\section{Transit time along a logarithmic-spiral groove}

A full groove of constant cross-section carries the same mean speed at every radius, although the centrifugal pull grows with radius. The pressure in the slurry makes up the difference. This section derives the speed and the transit time, and then extends the result to a groove whose depth varies.

\subsection{Premises and conventions}

The platen is horizontal and turns at constant angular velocity $\omega\,\mathbf e_z$, with $\mathbf e_z$ pointing upward. All velocities are measured relative to the platen, and $r$ is the distance from its axis. The premises are as follows.

\begin{enumerate}
\item The slurry is an incompressible Newtonian liquid of density $\rho$, viscosity $\mu$ and kinematic viscosity $\nu=\mu/\rho$. The flow is steady and laminar, and the liquid does not slip at the walls.
\item The groove has constant width $b$ between vertical, impermeable side walls. Its depth $h$ satisfies $b\ll h\ll r$. The drag of floor and cover is dropped, so that the side walls set the resistance.
\item The groove is full. A flat, impermeable cover, at rest relative to the platen, closes it from above. Liquid enters at $r_1$ and leaves at $r_2>r_1$.
\item The pressure $p$, averaged over the width and taken at equal height, has the same value $p_{\mathrm e}$ at both ends.
\item The groove is narrow compared with its radius of curvature. Terms smaller by a factor of order $b/r$ are dropped at fixed $\omega b^2/\nu$. The flow is slow: the convective acceleration $(\mathbf u\cdot\nabla)\mathbf u$ is dropped.
\end{enumerate}

The depth is constant until the subsection on varying depth.

\subsection{Geometry of the groove}

Let $s$ be the arc length along the centreline, increasing outward, and let $\mathbf t$ be the unit tangent. The angle $q$ between $\mathbf t$ and the outward radius is constant, with $0\le q<\pi/2$. Resolving the tangent into radial and azimuthal parts gives
\begin{equation}
\mathbf t=\cos q\,\mathbf e_r+\sin q\,\mathbf e_\theta ,
\qquad
\frac{dr}{ds}=\cos q ,
\qquad
r\frac{d\theta}{ds}=\sin q .
\label{eq:tangent}
\end{equation}
For $q>0$, division of the last two relations gives $dr/d\theta=r\cot q$. With $\theta=0$ at $r_1$ the centreline is therefore
\begin{equation}
r=r_1\,e^{\theta\cot q},
\end{equation}
a logarithmic spiral. For $q=0$ it is a straight radius. In both cases $dr/ds$ is constant, and the length between the ends is
\begin{equation}
L=\int_{r_1}^{r_2}\frac{dr}{\cos q}=\frac{r_2-r_1}{\cos q}.
\label{eq:length}
\end{equation}
The tangent points in the direction $\theta+q$ in the plane. Since $q$ is constant, the curvature of the centreline is
\begin{equation}
\kappa=\frac{d(\theta+q)}{ds}=\frac{\sin q}{r}.
\end{equation}
It is largest at $r_1$, so the narrowness of the groove is measured by $b\sin q/r_1$.

The coordinate across the groove is $y$, with $-b/2\le y\le b/2$, along the unit normal
\begin{equation}
\mathbf n=\mathbf e_z\times\mathbf t=\cos q\,\mathbf e_\theta-\sin q\,\mathbf e_r .
\end{equation}

\subsection{Momentum balance on the rotating platen}

In the frame of the platen the liquid feels the centrifugal force $\rho\omega^2r\,\mathbf e_r$ and the Coriolis force $-2\rho\omega\,\mathbf e_z\times\mathbf u$ per unit volume. The centrifugal force is the gradient of $\tfrac12\rho\omega^2r^2$, and gravity is the gradient of $-\rho gz$. Both can therefore be joined to the pressure in the reduced pressure
\begin{equation}
P=p+\rho gz-\tfrac12\rho\omega^2r^2 .
\label{eq:reduced}
\end{equation}
With the convective acceleration dropped, the steady Navier--Stokes equation becomes
\begin{equation}
0=-\nabla P+\mu\nabla^2\mathbf u-2\rho\omega\,\mathbf e_z\times\mathbf u .
\label{eq:stokes}
\end{equation}

In the deep groove the velocity is $\mathbf u=u\,\mathbf t$. At constant cross-section, incompressibility requires $\partial u/\partial s=0$, so $u$ depends on $y$ alone. Because $\mathbf e_z\times\mathbf t=\mathbf n$, the Coriolis force points along $-\mathbf n$ for $u>0$. The components of \eqref{eq:stokes} along and across the groove are
\begin{align}
0&=-\frac{\partial P}{\partial s}+\mu\frac{d^2u}{dy^2},
\label{eq:along}\\
0&=-\frac{\partial P}{\partial y}-2\rho\omega u .
\label{eq:across}
\end{align}

Differentiating \eqref{eq:across} with respect to $s$ gives
\begin{equation}
\frac{\partial}{\partial y}\frac{\partial P}{\partial s}
=-2\rho\omega\frac{\partial u}{\partial s}=0 .
\end{equation}
Hence $\partial P/\partial s$ does not depend on $y$. By \eqref{eq:along} it equals $\mu\,d^2u/dy^2$, which does not depend on $s$. It is therefore a constant, and we write
\begin{equation}
-\frac1\rho\frac{\partial P}{\partial s}=G .
\label{eq:drive}
\end{equation}
The constant $G$ is the net driving force per unit mass along the groove.

The Coriolis force does no work on the liquid, since
\begin{equation}
\mathbf u\cdot\left(-2\rho\omega\,\mathbf e_z\times\mathbf u\right)=0 .
\label{eq:nowork}
\end{equation}
Its effect is a difference of reduced pressure between the side walls. With $U$ denoting the mean of $u$ over the width, integration of \eqref{eq:across} gives
\begin{equation}
P(-b/2)-P(b/2)=2\rho\omega\int_{-b/2}^{b/2}u\,dy=2\rho\omega Ub .
\label{eq:wall}
\end{equation}
This difference is the same at every $s$ and adds nothing to $G$.

\subsection{Velocity profile and mean speed}

Equations \eqref{eq:along} and \eqref{eq:drive} combine to $d^2u/dy^2=-G/\nu$. Two integrations give a parabola with two constants, and the conditions $u(\pm b/2)=0$ fix them:
\begin{equation}
u(y)=\frac{G}{2\nu}\left(\frac{b^2}{4}-y^2\right).
\label{eq:profile}
\end{equation}
The mean over the width is
\begin{equation}
U=\frac1b\int_{-b/2}^{b/2}u\,dy
=\frac{G}{2\nu b}\left(\frac{b^3}{4}-\frac{b^3}{12}\right)
=\frac{Gb^2}{12\nu}.
\label{eq:mean}
\end{equation}
On the midplane $u(0)=Gb^2/(8\nu)=\tfrac32U$.

\subsection{The drive from the end conditions}

The constant $G$ follows from the values of $P$ at the two ends. A point at distance $y$ from the centreline has the squared radius
\begin{equation}
\left|r\,\mathbf e_r+y\,\mathbf n\right|^2=r^2-2ry\sin q+y^2 ,
\end{equation}
where $r$ on the right is the radius of the centreline. The average of this expression over the width is $r^2+b^2/12$, because the term linear in $y$ integrates to zero. The width-averaged reduced pressure is thus
\begin{equation}
\bar P=\bar p+\rho gz-\tfrac12\rho\omega^2\left(r^2+\frac{b^2}{12}\right).
\end{equation}
In the difference between the ends, taken at equal height, the terms with $\bar p=p_{\mathrm e}$, with $z$ and with $b^2/12$ cancel:
\begin{equation}
\bar P(r_1)-\bar P(r_2)=\tfrac12\rho\omega^2\left(r_2^2-r_1^2\right).
\label{eq:head}
\end{equation}
This centrifugal head depends on the end radii and not on the path between them. Since $P$ falls at the constant rate $\rho G$ over the length $L$,
\begin{equation}
G=\frac{\omega^2(r_2^2-r_1^2)}{2L}
=\omega^2\,\frac{r_1+r_2}{2}\,\cos q ,
\label{eq:G}
\end{equation}
where the second form uses \eqref{eq:length}. The drive equals the centrifugal pull along the groove at the mean radius $r_{\mathrm m}=(r_1+r_2)/2$. Inserting it in \eqref{eq:mean} gives the mean speed
\begin{equation}
U=\frac{b^2\omega^2(r_1+r_2)\cos q}{24\nu}.
\label{eq:speed}
\end{equation}

An energy balance confirms the factor. Viscous dissipation per unit volume, averaged over the width, is
\begin{equation}
\frac{\mu}{b}\int_{-b/2}^{b/2}\left(\frac{du}{dy}\right)^2dy
=\frac{\rho G^2b^2}{12\nu}=\rho GU .
\end{equation}
The right side is the power delivered per unit volume by the drive $\rho G$ to liquid of mean speed $U$. By \eqref{eq:nowork} the Coriolis force has no entry in this balance.

\subsection{The transit time}

A liquid element at distance $y$ from the midplane needs the time $L/u(y)$. The transit time $t$ of the groove is defined as the average of these times, weighted with the flow that each layer carries:
\begin{equation}
t=\frac{\displaystyle\int_{-b/2}^{b/2}\frac{L}{u}\,u\,dy}
{\displaystyle\int_{-b/2}^{b/2}u\,dy}=\frac LU .
\label{eq:definition}
\end{equation}
It equals the volume of the groove divided by the volume flow rate. With \eqref{eq:length} and \eqref{eq:speed},
\begin{equation}
\boxed{\,t=\frac{24\,\nu\,(r_2-r_1)}{b^2\omega^2\cos^2q\,(r_1+r_2)}\,}
\label{eq:result}
\end{equation}

One factor $\cos q$ in the denominator comes from the length of the groove, the other from the drive, which spreads a fixed head over that length. At given end radii the time is shortest for $q=0$, the straight radial groove. Replacing the spiral by its mirror image leaves $t$ unchanged. The liquid on the midplane moves at $\tfrac32U$ and arrives first, after $\tfrac23t$.

\subsection{Pressure inside the groove}

The constant speed demands a pressure that varies with radius. Along the centreline, \eqref{eq:reduced} and \eqref{eq:drive} give
\begin{equation}
\frac{dp}{ds}=\rho\omega^2r\cos q-\rho G
=\rho\omega^2(r-r_{\mathrm m})\cos q
\end{equation}
at fixed height. Here the Coriolis part of $P$ drops out because it does not vary with $s$. Division by $dr/ds=\cos q$ and integration from $r_1$ yield, for the width-averaged pressure,
\begin{equation}
\bar p(r)-p_{\mathrm e}
=\rho\omega^2\int_{r_1}^{r}(r'-r_{\mathrm m})\,dr'
=-\tfrac12\rho\omega^2(r-r_1)(r_2-r).
\label{eq:pressure}
\end{equation}
Between the ends the pressure lies below $p_{\mathrm e}$. Inside $r_{\mathrm m}$ it falls outward and helps the centrifugal pull. Outside $r_{\mathrm m}$ it rises outward and opposes it. The two contributions make the sum of pull and pressure force equal to $\rho G$ at each radius. The largest suction occurs at $r_{\mathrm m}$ and is
\begin{equation}
p_{\mathrm e}-\bar p(r_{\mathrm m})=\tfrac18\rho\omega^2(r_2-r_1)^2 .
\label{eq:suction}
\end{equation}

\subsection{Grooves of varying depth}

Now let the depth be a smooth function $h(r)$ that changes over distances comparable with $r$, with the other premises kept. The volume flow rate $Q=bhU$ is the same at each radius, so $U$ varies as $1/h$. To the order retained, the parabolic profile holds locally, and \eqref{eq:mean} becomes
\begin{equation}
-\frac{d\bar P}{ds}=\frac{12\mu U}{b^2}=\frac{12\mu Q}{b^3h}.
\end{equation}
Integration over the groove with $ds=dr/\cos q$, together with the head \eqref{eq:head}, determines $Q$:
\begin{equation}
\tfrac12\rho\omega^2(r_2^2-r_1^2)
=\frac{12\mu Q}{b^3\cos q}\int_{r_1}^{r_2}\frac{dr}{h}.
\end{equation}
The transit time is the groove volume divided by $Q$:
\begin{equation}
t=\frac{b}{Q\cos q}\int_{r_1}^{r_2}h\,dr
=\frac{24\nu}{b^2\omega^2\cos^2q\,(r_2^2-r_1^2)}
\int_{r_1}^{r_2}h\,dr\int_{r_1}^{r_2}\frac{dr}{h}.
\label{eq:general}
\end{equation}
For constant $h$ the product of integrals is $(r_2-r_1)^2$, and \eqref{eq:result} returns. For any other profile the product is larger, as the identity
\begin{equation}
\int_{r_1}^{r_2}\!h\,dr\int_{r_1}^{r_2}\!\frac{dr}{h}-(r_2-r_1)^2
=\frac12\int_{r_1}^{r_2}\!\!\int_{r_1}^{r_2}
\frac{[h(r)-h(r')]^2}{h(r)\,h(r')}\,dr\,dr'
\label{eq:cauchy}
\end{equation}
shows. To prove it, expand the square: the integrand on the right is $h(r)/h(r')+h(r')/h(r)-2$, and the first two terms give equal integrals. Within the model, constant depth therefore gives the shortest transit time for fixed $b$, $q$, $r_1$ and $r_2$.

A logarithm appears when the depth tapers as $h\propto1/r$. The two integrals in \eqref{eq:general} then multiply to $\tfrac12(r_2^2-r_1^2)\ln(r_2/r_1)$, and
\begin{equation}
t_{\mathrm{taper}}=\frac{12\,\nu\ln(r_2/r_1)}{b^2\omega^2\cos^2q}.
\label{eq:taper}
\end{equation}
In this groove $U$ is proportional to $r$. The viscous resistance then grows in step with the centrifugal pull, and the balance closes with $\bar p=p_{\mathrm e}$ at each radius:
\begin{equation}
U(r)=\frac{b^2\omega^2r\cos q}{12\nu}.
\label{eq:local}
\end{equation}
Integrating $dr/[U(r)\cos q]$ from $r_1$ to $r_2$ reproduces \eqref{eq:taper}. The constant-depth groove cannot obey \eqref{eq:local}, because a speed proportional to $r$ at constant cross-section would violate the conservation of volume.

The premise of slow flow can be checked for the taper. The ratio of the acceleration of the mean flow to the centrifugal pull along the groove is
\begin{equation}
\frac{U\,dU/ds}{\omega^2r\cos q}
=\left(\frac{b^2\omega\cos q}{12\nu}\right)^2 ,
\label{eq:inertia}
\end{equation}
independent of radius. At constant depth $dU/ds=0$, and this acceleration vanishes.

\subsection{Numerical illustration}

Consider spiral grooves of width $b=$ 0.5 mm on a platen at 50 revolutions per minute, so that $\omega=$ 5.24 s$^{-1}$. The grooves run from $r_1=$ 100 mm to $r_2=$ 300 mm at $q=$ 60$^\circ$ to the radius. The model slurry has an assumed kinematic viscosity of 2 mm$^2$/s and an assumed density of 1000 kg/m$^3$. The pressure at both ends is assumed to be 100 kPa.

The narrowness parameter $b\sin q/r_1$ is 0.0043. Equation \eqref{eq:length} gives a groove length of 400 mm, and \eqref{eq:speed} gives a mean speed of 28.6 mm/s. The transit time at constant depth follows from \eqref{eq:result}:
\begin{equation}
t=\frac LU=\text{14.0 s}.
\end{equation}
The first liquid arrives on the midplane after 9.34 s. The largest suction \eqref{eq:suction} is 137 Pa, which is smaller than the end pressure, so the absolute width-averaged pressure stays positive along the groove. With a depth tapering as $1/r$, the same width, angle and end radii give the longer time 15.4 s from \eqref{eq:taper}, and the inertia ratio \eqref{eq:inertia} is 7.4 × 10⁻⁴.

Liquid takes longer to cross a groove tapering as $1/r$ than one of constant depth, and the difference grows with the outer radius. The figure shows both transit times against $r_2$, with $r_1=$ 100 mm, $b=$ 0.5 mm, $q=$ 60$^\circ$, $\nu=$ 2 mm$^2$/s and 50 revolutions per minute held fixed. The two curves nearly coincide while $r_2$ is close to $r_1$ and separate visibly as the groove is extended outward.

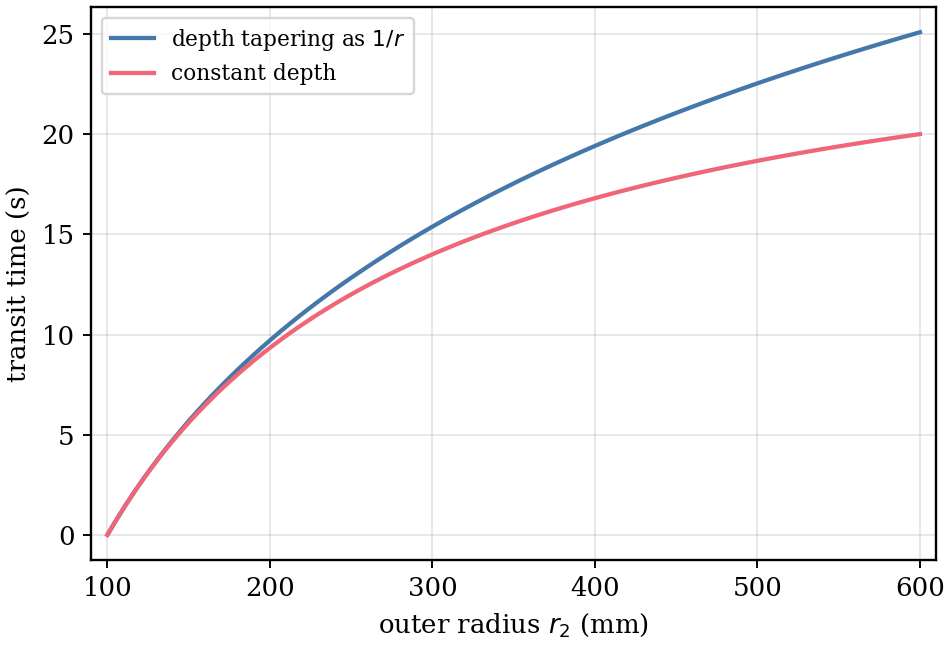

